Wetting energy of Ge on Si(001) inferred from the onset of rippling

A coherently strained film lowers its elastic energy when its surface ripples. Surface energy opposes short ripples, and a wetting energy that is convex in the thickness opposes ripples of every wavelength. The thickness at which the elastic term first prevails, and the wavelengths that grow beyond it, therefore carry information on both opposing energies. We derive the threshold, invert it, and follow the errors of the data into the inferred parameters.

The model

A film of pure Ge lies on a thick Si(001) substrate. Its local thickness is ζ(x) = h + a cos kx, with mean thickness h, amplitude a and wave number k = 2π/λ > 0. The premises are these.

(a) Film and substrate are linear, isotropic elastic continua with the same Young's modulus E and Poisson ratio ν. The interface is flat and coherent, without dislocations or intermixing. The flat film carries an equal biaxial stress σ₀, and the substrate beneath it is unstressed.

(b) The surface has an energy γ per unit of true area, independent of orientation, strain and thickness.

(c) The wetting energy per unit of substrate area is W(ζ) = S exp(−ζ/d), with strength S > 0 and decay length d > 0.

(d) Deposition is stopped, and matter moves by surface diffusion, so h is fixed.

(e) The ripple is treated to first order, with ka ≪ 1, a ≪ d and a ≪ h.

For the elastic constants we take the compiled values for Ge listed by Råsander (2015), C₁₁ = 129 GPa and C₁₂ = 48 GPa. We assume that both solids act as the isotropic medium with these two constants:

ν = C₁₂/(C₁₁ + C₁₂) = 0.271,
E = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 103 GPa.

The parameters inferred below belong to this model.

The problem

The following readings are made for the exercise. They stand for an experiment in which substrate curvature gives the stress, and diffuse scattering during growth interruptions shows which Fourier components of the roughness grow. Each uncertainty is one standard deviation, and the seven errors are independent.

Magnitude of the compressive stress: |σ₀| = 5.6 ± 0.2 GPa
Thickness at which ripples first grow: h_c = 0.55 ± 0.01 nm
Wavelength of these first ripples: λ₀ = 27 ± 1 nm
Thickness of a first thicker film: h₁ = 0.80 ± 0.01 nm
Upper limit of its growing wavelengths: λ₁ = 200 ± 20 nm
Thickness of a second film: h₂ = 0.65 ± 0.01 nm
Upper limit of its growing wavelengths: λ₂ = 80 ± 8 nm

Find γ, d and S, with their uncertainties, from the first five readings. Use the last two to test the exponential form of W. Then predict the threshold for a stress 0.8 times as large.

Elastic response to a ripple

Let z point out of the solid, with z = 0 at the mean surface. The misfit is uniform in the film and the elastic constants do not change at the interface. The additional stress δσ caused by the ripple is therefore that of a homogeneous half-space in plane strain, whatever the value of h. It derives from a biharmonic Airy function Φ through δσ_xx = ∂²Φ/∂z², δσ_zz = ∂²Φ/∂x² and δσ_xz = −∂²Φ/∂x∂z.

The rippled surface is free of traction. To first order this requires, at z = 0,

δσ_zz = 0,  δσ_xz = σ₀ ∂ζ/∂x = −σ₀ka sin kx.

The biharmonic function that meets both conditions and decays as z → −∞ is

Φ = −σ₀a z exp(kz) cos kx.

At the surface it gives δσ_xx = −2σ₀ka cos kx, so crests are relaxed and troughs are loaded. Since δε_yy = 0, and δσ_zz = 0 at the surface, the strain there changes by δε_xx = (1 − ν²)δσ_xx/E. The elastic energy density w at the surface changes by σ₀δε_xx, that is,

δw = −Lka cos kx,  L = 2(1 − ν²)σ₀²/E.  (1)

The sign of the stress drops out. The measured stress gives L = 0.564 GPa.

The threshold and the unstable band

Up to a constant, the chemical potential per unit volume of matter added at the surface is μ = w + γκ + W′(ζ). Primes denote derivatives with respect to thickness, and the curvature is κ = −∂²ζ/∂x² to first order. The part of μ that varies along the surface is K a cos kx, with

K(k, h) = γk² − Lk + W″(h),  W″(h) = (S/d²) exp(−h/d).  (2)

Surface diffusion with a mobility M > 0 obeys ∂ζ/∂t = M ∂²μ/∂x², and so

da/dt = −Mk²K a.

A ripple grows where K < 0 and decays where K > 0. The boundary between the two cases does not contain M. Completing the square in (2) gives

K = γ(k − k₀)² − γk₀² + W″(h),  k₀ = L/(2γ).  (3)

The minimum of K lies at k₀ for every thickness. Because W″ falls monotonically with h, this minimum changes sign once, where W″(h) = γk₀² = L²/(4γ). The film is thus linearly unstable for h > h_c, with

h_c = d ln[4γS/(d²L²)],  (4)

and the first ripples to grow have the wavelength λ₀ = 2π/k₀. If the logarithm is zero or negative, the minimum of K is negative at every h > 0, and no thickness is stabilized.

Above the threshold W″(h) = γk₀² exp[−(h − h_c)/d]. The two zeros of K, which bound the band of growing ripples, are then

k± = k₀{1 ± √(1 − exp[−(h − h_c)/d])}.  (5)

The band opens at k₀ and widens toward the interval from 0 to 2k₀ over a thickness range set by d.

Inversion

The threshold wavelength gives the surface energy directly. From k₀ = L/(2γ),

γ = Lλ₀/(4π).  (6)

The threshold thickness then fixes one combination of the wetting parameters, (S/d²) exp(−h_c/d) = γk₀² = πL/λ₀. For any d there is an S that satisfies this relation, so observations at the threshold cannot separate the two. The width of the band in a thicker film does separate them.

The upper limit λ₁ corresponds to the lower wave number k₋. Define r₁ = k₋/k₀ = λ₀/λ₁. Squaring (5) gives exp[−(h₁ − h_c)/d] = 1 − (1 − r₁)² = r₁(2 − r₁). Hence

d = (h₁ − h_c)/u₁,  u₁ = −ln[r₁(2 − r₁)],  (7)

S = (πL/λ₀) d² exp H,  H = h_c/d.  (8)

For h₁ > h_c and λ₁ > λ₀ the number u₁ is positive, and (6) to (8) give a unique positive set of parameters. The data yield r₁ = 0.135, u₁ = 1.38 and H = 3.03, and then

γ = 1.21 J/m²,  d = 0.181 nm,  S = 0.0448 J/m².

The number H is the logarithm in (4). The decay length contains neither the stress nor the elastic constants, whereas γ and S are both proportional to L. A different choice of (1 − ν²)/E would rescale γ and S by a common factor and leave d and S/γ unchanged. In what follows E and ν are held fixed.

Propagation of the errors

We work to first order in the errors of the data, and δ now denotes the change caused by such errors. Since L is proportional to σ₀², equation (6) gives

δ ln γ = 2 δ ln|σ₀| + δ ln λ₀.  (9)

Differentiating u₁ with respect to ln r₁ gives

δu₁ = g₁(δ ln λ₁ − δ ln λ₀),  g₁ = 2(1 − r₁)/(2 − r₁),  (10)

with g₁ = 0.928 here. From (7),

δ ln d = (δh₁ − δh_c)/(h₁ − h_c) + (g₁/u₁)(δ ln λ₀ − δ ln λ₁).  (11)

In (8) the decay length appears both in the prefactor and in the exponent. With δH = δh_c/d − H δ ln d,

δ ln S = 2 δ ln|σ₀| − δ ln λ₀ + δh_c/d + (2 − H) δ ln d.  (12)

The errors in λ₀ and h_c reach S directly and also through d. Equation (11) must therefore be inserted into (12), and the terms belonging to each reading collected, before anything is squared. The table lists the resulting changes, in percent, when one reading is raised by its standard deviation.

Reading | δ ln γ | δ ln d | δ ln S
stress magnitude | 7.1 | 0 | 7.1
λ₀ | 3.7 | 2.5 | -6.3
λ₁ | 0 | -6.7 | 7.0
h_c | 0 | -4.0 | 9.7
h₁ | 0 | 4.0 | -4.1

Because the readings are independent, the relative standard deviation of each parameter is the root of the sum of squares of its column. This gives 8.0% for γ, 9.1% for d and 15.8% for S, or

γ = 1.21 ± 0.10 J/m²,
d = 0.181 ± 0.017 nm,
S = 0.045 ± 0.007 J/m².

The largest single contribution comes from the stress for γ, from λ₁ for d, and from h_c for S. Repeating the full inversion with h_c raised by one standard deviation changes ln S by 0.102, compared with the linear estimate 0.097.

Equations (11) and (12) also cover errors shared by the thickness readings. Suppose that such an error leaves the stress and wavelength readings unaffected. A common offset then leaves d unchanged and shifts ln S by the offset divided by d. Under the same premise, a common relative calibration error ε of the thicknesses gives δ ln d = ε and δ ln S = Hε + (2 − H)ε = 2ε.

Equation (10) shows which edge of the band is the better one to measure. The short-wave edge of the same film lies at λ₀/(2 − r₁) = 14.5 nm. It obeys (7) with r₁ replaced by 2 − r₁, which turns g₁ into −2(1 − r₁)/r₁. For equal relative errors in wavelength, the wavelength terms in (11) would be larger in magnitude by the factor (2 − r₁)/r₁ = 13.8.

Test of the exponential form

The second film gives r₂ = λ₀/λ₂, from which u₂ and g₂ follow as in (7) and (10). An exponential wetting energy makes u proportional to h − h_c. The residual

ρ = u₂ − t u₁,  t = (h₂ − h_c)/(h₁ − h_c),

must then vanish apart from errors in the data. Its first-order change is

δρ = g₂ δ ln λ₂ − t g₁ δ ln λ₁ − (g₂ − t g₁) δ ln λ₀ − [δh₂ − t δh₁ − (1 − t) δh_c]/d.  (13)

The six terms belong to independent readings and add in quadrature. With t = 0.40, u₂ = 0.578 and g₂ = 0.797 we find

ρ = 0.03 ± 0.11.

The residual is smaller than its standard deviation, so the second film is consistent with the decay length inferred from the first.

The plot below shows the stability boundary (5) in the plane of wave number and thickness, for λ₀ = 27 nm and d = 0.181 nm; ripples grow above the curve, in a band that opens at h_c and k₀ = 0.233 nm⁻¹ and widens with thickness. The curve passes by construction through the threshold reading and through that of the first film, at 2π/λ₁ = 0.031 nm⁻¹. The second film, at 2π/λ₂ = 0.079 nm⁻¹, was not used in the inversion and lies only 0.005 nm below the curve.

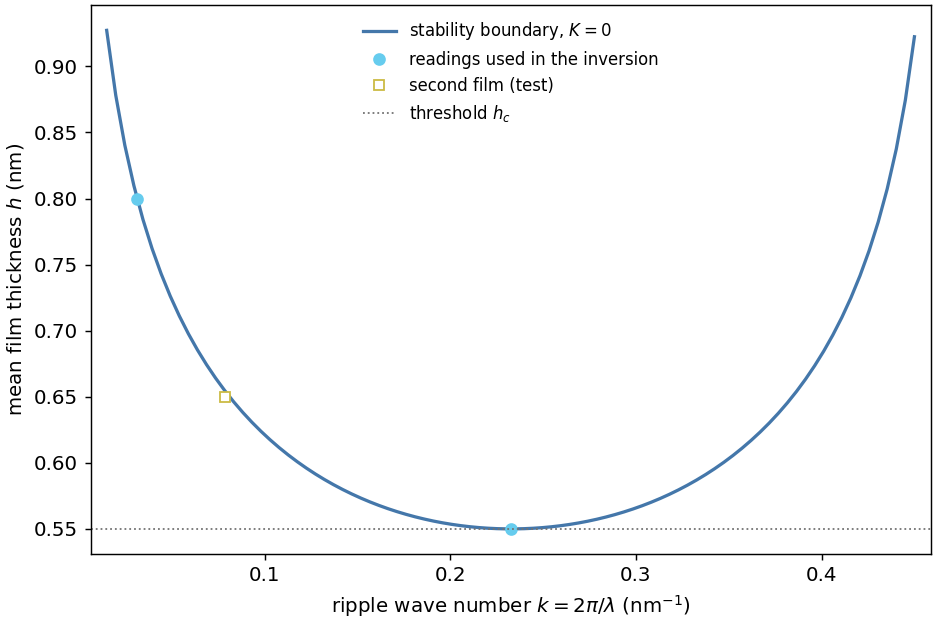

Correlations and the predicted threshold

The inferred parameters share the same readings and are correlated. The covariance of ln S and ln d is the sum, over the rows of the table, of the products of their entries. Dividing by the two standard deviations gives a correlation coefficient of -0.82: an overestimate of d tends to come with an underestimate of S.

These correlations must be kept when the parameters are put back into (4). Its differential is

δh_c = d[δ ln γ + δ ln S − 4 δ ln|σ₀| + (H − 2) δ ln d].  (14)

Adding the four terms in quadrature, as though they were independent, would assign the threshold an uncertainty of 0.045 nm. Substitution of (9) and (12) instead cancels every error except that of h_c itself, and returns the 0.01 nm of the reading.

A prediction is therefore best expressed through the readings. Let the stress be multiplied by a prescribed factor f, and assume that γ, S and d keep their values. Then L² is multiplied by f⁴, and (4) gives

h_c(f) = h_c − 4d ln f,
δh_c(f) = δh_c − 4d ln f · δ ln d.  (15)

We insert (11) and collect the two terms in δh_c before squaring. For f = 0.8 the model predicts

h_c(f) = 0.712 ± 0.014 nm.

The error of the stress reading does not enter this prediction, because (15) contains a ratio of stresses. Raising the stress thins the stabilized layer, and the logarithm in (4) reaches zero at f = exp(H/4) = 2.14. At or above the corresponding stress magnitude, 12.0 GPa, the model film is linearly unstable at every positive thickness.